\paragraph{The result and its conventions.}
A binary liquid mixture stays in one phase along a path on which $x_1$ runs from 0 to 1, while $T(x_1)$ and $P(x_1)$ are continuous and piecewise smooth. Then
\begin{equation}
\int_0^1 \ln\frac{\gamma_1}{\gamma_2}\,dx_1
=\int_{\rm path}\frac{H^E}{RT^2}\,dT-\int_{\rm path}\frac{V^E}{RT}\,dP .
\label{main}
\end{equation}
Both integrals on the right follow the path from pure component 2 to pure component 1. Excess quantities are molar. The activity coefficients refer to the pure liquids at the temperature and pressure of the mixture:
\begin{equation}
\mu_i=\mu_i^*(T,P)+RT\ln(x_i\gamma_i).
\label{mu}
\end{equation}
The $\ln\gamma_i$ are taken as bounded and piecewise continuous on the path, so the area on the left exists.

\paragraph{At ``divide by $RT$ and differentiate''.}
Let a subscript $t$ mark an extensive quantity of $n=n_1+n_2$ moles. With
\begin{equation}
dG_t=-S_t\,dT+V_t\,dP+\sum_i\mu_i\,dn_i,\qquad G_t=H_t-TS_t,
\end{equation}
the quotient rule gives
\begin{align}
d\!\left(\frac{G_t}{RT}\right)
&=\frac{dG_t}{RT}-\frac{H_t-TS_t}{RT^2}\,dT\nonumber\\
&=\frac{V_t}{RT}\,dP-\frac{H_t}{RT^2}\,dT+\sum_i\frac{\mu_i}{RT}\,dn_i .
\label{real}
\end{align}
The two entropy terms cancel. This is why the enthalpy, and not the entropy, stands in the temperature term.

\paragraph{At ``subtract the ideal solution''.}
The ideal solution has
\begin{equation}
\frac{G_t^{\rm id}}{RT}=\sum_i n_i\left(\frac{\mu_i^*}{RT}+\ln x_i\right).
\end{equation}
For each pure liquid, \eqref{real} at fixed amount reads
\begin{equation}
d\!\left(\frac{\mu_i^*}{RT}\right)=\frac{V_i^*}{RT}\,dP-\frac{H_i^*}{RT^2}\,dT .
\end{equation}
Moreover $\sum_i n_i\,d\ln x_i=n\sum_i dx_i=0$. Hence
\begin{align}
d\!\left(\frac{G_t^{\rm id}}{RT}\right)
={}&\frac{\sum_i n_iV_i^*}{RT}\,dP-\frac{\sum_i n_iH_i^*}{RT^2}\,dT\nonumber\\
&+\sum_i\left(\frac{\mu_i^*}{RT}+\ln x_i\right)dn_i .
\label{ideal}
\end{align}
Subtract \eqref{ideal} from \eqref{real}, insert \eqref{mu}, and hold $n$ at one mole, so that $dn_1=dx_1$ and $dn_2=-dx_1$. With $g=G^E/(RT)$,
\begin{equation}
dg=\frac{V^E}{RT}\,dP-\frac{H^E}{RT^2}\,dT+\ln\frac{\gamma_1}{\gamma_2}\,dx_1 .
\label{dg}
\end{equation}

\paragraph{At ``the area is the integral of the slope of $g$''.}
Equation \eqref{dg} identifies the integrand as a partial derivative,
\begin{equation}
\ln\frac{\gamma_1}{\gamma_2}=\left(\frac{\partial g}{\partial x_1}\right)_{T,P}.
\label{slope}
\end{equation}
Along the path the total slope is
\begin{equation}
\frac{dg}{dx_1}=\ln\frac{\gamma_1}{\gamma_2}
+\frac{V^E}{RT}\frac{dP}{dx_1}-\frac{H^E}{RT^2}\frac{dT}{dx_1}.
\label{total}
\end{equation}
The total slope integrates to the difference of the end values of $g$. The partial slope does so when the last two terms contribute nothing to the integral.

\paragraph{At ``$G^E$ vanishes at both ends''.}
At $x_1=0$ the liquid is pure component 2, and $G=\mu_2^*(T,P)=G^{\rm id}$ at whatever $T$ and $P$ the path has there. The same holds for component 1 at $x_1=1$. Thus $g=0$ at both ends even when their temperatures and pressures differ. Integration of \eqref{total} gives
\begin{equation}
0=\int_0^1\ln\frac{\gamma_1}{\gamma_2}\,dx_1
+\int_{\rm path}\frac{V^E}{RT}\,dP-\int_{\rm path}\frac{H^E}{RT^2}\,dT ,
\end{equation}
which is \eqref{main}.

\paragraph{At ``a zero area means fixed $T$ and $P$''.}
Fixed $T$ and $P$ are sufficient for a zero area, but not necessary. Take fixed $P$, with $H^E=k\,x_1x_2$ and $T=T_0+\tau x_1x_2$ along the path, where $k$, $\tau$ and $T_0$ are constants and $T>0$. The correction is
\begin{equation}
\int_0^1\frac{k\,\tau\,x_1x_2(1-2x_1)}{R\,(T_0+\tau x_1x_2)^2}\,dx_1=0,
\end{equation}
because the integrand changes sign under $x_1\to1-x_1$. The temperature varies, yet the area vanishes.

Nor does a zero area prove that the data are consistent. If the same bounded function $f(x_1)$ is added to $\ln\gamma_1$ and $\ln\gamma_2$, the area stays the same, while \eqref{mu} now gives $g+f$ in place of $g$.

\paragraph{At ``add the isobaric correction''.}
For $dP=0$, \eqref{main} becomes
\begin{equation}
\int_0^1\ln\frac{\gamma_1}{\gamma_2}\,dx_1
=\int_{\rm path}\frac{H^E}{RT^2}\,dT
=-\frac1R\int_{\rm path}H^E\,d\!\left(\frac1T\right).
\label{isobar}
\end{equation}
Here $H^E$ belongs to the composition and temperature of each point. Let $T_1$ and $T_2$ be the temperatures at the pure ends 1 and 2. If $T$ is monotonic along the path, \eqref{isobar} yields the bound
\begin{equation}
\left|\int_0^1\ln\frac{\gamma_1}{\gamma_2}\,dx_1\right|
\le\frac{\max|H^E|}{R}\left|\frac1{T_1}-\frac1{T_2}\right| .
\end{equation}
If $H^E=k\,x_1x_2$ along the path and $1/T$ is linear in $x_1$, then $\int_0^1x_1x_2\,dx_1=1/6$ gives
\begin{equation}
\int_0^1\ln\frac{\gamma_1}{\gamma_2}\,dx_1=\frac{k\,(T_1-T_2)}{6RT_1T_2}.
\end{equation}
The sign is therefore that of $k(T_1-T_2)$.

\paragraph{At ``at fixed $T$ the correction contains $V^E$''.}
This holds for the standard state in \eqref{mu}. Coefficients obtained from vapour--liquid data through
\begin{equation}
y_iP=x_i\hat\gamma_iP_i^s
\label{raoult}
\end{equation}
have another one. For an ideal-gas vapour, equality of the chemical potentials in both phases gives \eqref{raoult} when the pure liquid is taken at its own saturation pressure $P_i^s$:
\begin{equation}
\mu_i=\mu_i^*(T,P_i^s)+RT\ln(x_i\hat\gamma_i).
\end{equation}
Comparison with \eqref{mu} shows
\begin{equation}
\ln\hat\gamma_i=\ln\gamma_i+\frac{W_i}{RT},\qquad
W_i=\int_{P_i^s}^{P}V_i^*(T,P')\,dP' .
\label{hat}
\end{equation}
Where $P<P_i^s$, $V_i^*$ is the smooth continuation of the liquid volume.

Now let $T$ be fixed, and let the path end at $P_2^s$ for $x_1=0$ and at $P_1^s$ for $x_1=1$. Integration by parts gives
\begin{align}
\int_0^1W_1\,dx_1&=\bigl[x_1W_1\bigr]_{x_1=0}^{x_1=1}-\int_{\rm path}x_1V_1^*\,dP,\\
-\int_0^1W_2\,dx_1&=\bigl[x_2W_2\bigr]_{x_1=0}^{x_1=1}-\int_{\rm path}x_2V_2^*\,dP .
\end{align}
Both brackets vanish: at each end either the mole fraction or $W_i$ is zero. Adding these terms, divided by $RT$, to \eqref{main} and using $V=x_1V_1^*+x_2V_2^*+V^E$ gives
\begin{equation}
\int_0^1\ln\frac{\hat\gamma_1}{\hat\gamma_2}\,dx_1=-\int_{\rm path}\frac{V}{RT}\,dP .
\label{full}
\end{equation}
With saturation-pressure standard states the whole molar volume of the liquid replaces the excess volume.

\paragraph{Numerical illustration: n-hexane (1) with n-hexadecane (2) at fixed $T$.}
Set $T=$ 298 K. The following parameters define a model of this mixture, and all are assumed: $P_1^s=$ 20 kPa, $P_2^s=$ 0.2 Pa, pressure-independent volumes $V_1^*=$ 130 and $V_2^*=$ 295 cm$^3$\,mol$^{-1}$, and $V^E=v\,x_1x_2$ with $v=$ −2 cm$^3$\,mol$^{-1}$. At the pressure $P_1^s$ the model takes the athermal Flory--Huggins form with $r=V_2^*/V_1^*=$ 2.27:
\begin{align}
g_0&=x_2\ln r-\ln s,\qquad s=x_1+r x_2,\\
\ln\gamma_1^0&=1-\frac1s-\ln s,\qquad
\ln\gamma_2^0=1-\frac rs+\ln\frac rs .
\end{align}
Since $(\partial g/\partial P)_{T,x_1}=V^E/(RT)$ by \eqref{dg}, at other pressures $g=g_0+V^E(P-P_1^s)/(RT)$. Equation \eqref{slope} then gives
\begin{equation}
\ln\frac{\gamma_1}{\gamma_2}=\frac{r-1}{s}-\ln r
+\frac{v(1-2x_1)(P-P_1^s)}{RT}.
\label{model}
\end{equation}
The pressure path is also assumed:
\begin{equation}
P(x_1)=x_1\gamma_1^0P_1^s+x_2\gamma_2^0P_2^s .
\end{equation}
It has the end pressures that \eqref{full} requires. It differs from the bubble curve in that $\gamma_i^0$ replaces $\hat\gamma_i$. At $x_1=1/2$, evaluating $\sum_ix_i\hat\gamma_iP_i^s$ at this $P$ returns $P$ to within 0.057\,\%.

The first two terms of \eqref{model} integrate to zero, because $\int_0^1(r-1)\,dx_1/s=\ln r$. Their sum rises with $x_1$ for $r>1$ and crosses zero at
\begin{equation}
x_1^\circ=\frac{r}{r-1}-\frac1{\ln r}.
\end{equation}
Here $x_1^\circ=$ 0.568. The gross area at fixed pressure, with both lobes counted as positive, is therefore
\begin{equation}
B=\int_0^1\left|\ln\frac{\gamma_1^0}{\gamma_2^0}\right|dx_1=-2g_0(x_1^\circ).
\end{equation}
Its value is 0.166.

For the standard state of \eqref{mu}, the net area along the path is
\begin{equation}
A=-\frac{v}{RT}\int_0^1x_1x_2\frac{dP}{dx_1}\,dx_1 .
\end{equation}
This gives $A=$ 2.74 × 10⁻⁶, which is 0.00165\,\% of $B$. For the saturation-pressure standard states, \eqref{full} gives the net area $\hat A=$ −0.00167, whose magnitude is 1.01\,\% of $B$.

The two areas have opposite signs, and $|\hat A|/A=$ 610. Both describe the same consistent model liquid. An area formed from $\hat\gamma_i$ must therefore be compared with $-\int V\,dP/(RT)$; comparison with $-\int V^E\,dP/(RT)$ would assign the difference $\hat A-A=$ −0.00167 to an inconsistency that this model does not have.

Where along the path does the difference between the two net areas arise? The plot shows $\ln(\gamma_1/\gamma_2)$ and $\ln(\hat\gamma_1/\hat\gamma_2)$, each less $\ln(\gamma_1^0/\gamma_2^0)$, at $T=$ 298 K with $P_1^s=$ 20 kPa and the other model parameters as above; the signed areas between the curves and zero are $A$ and $\hat A$. The curve for $\gamma_i$ cannot be told from zero on this scale, whereas the one for $\hat\gamma_i$ is negative at every composition and falls from −0.00103 at pure n-hexadecane to −0.00238 at pure n-hexane.

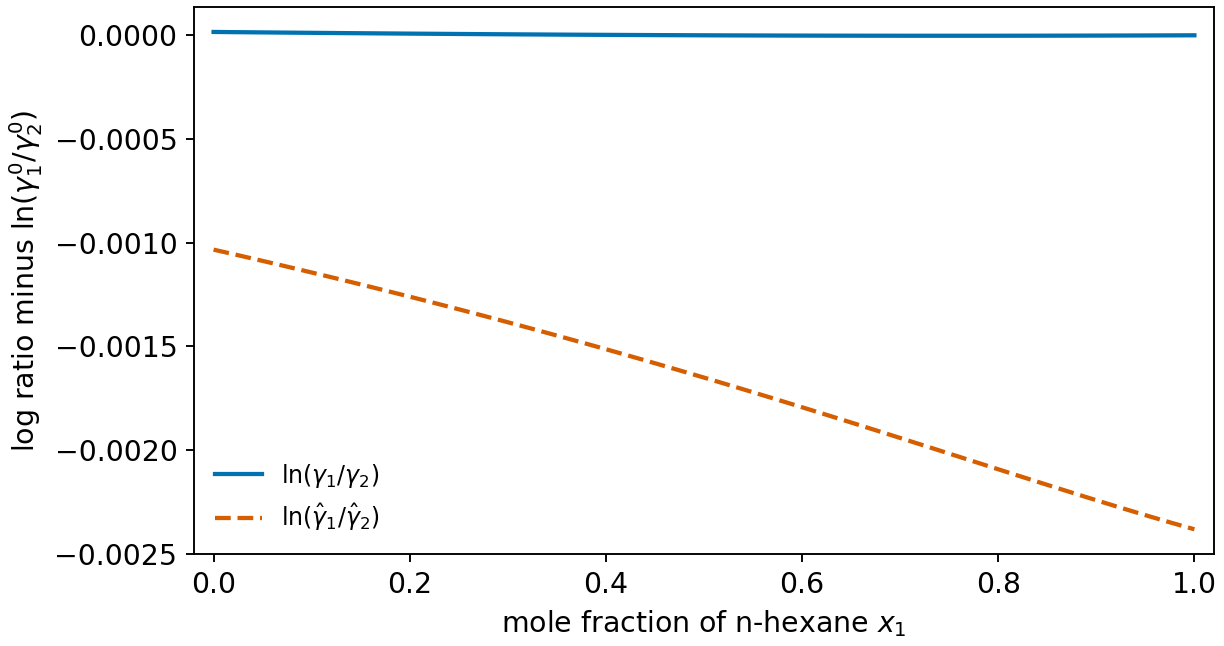

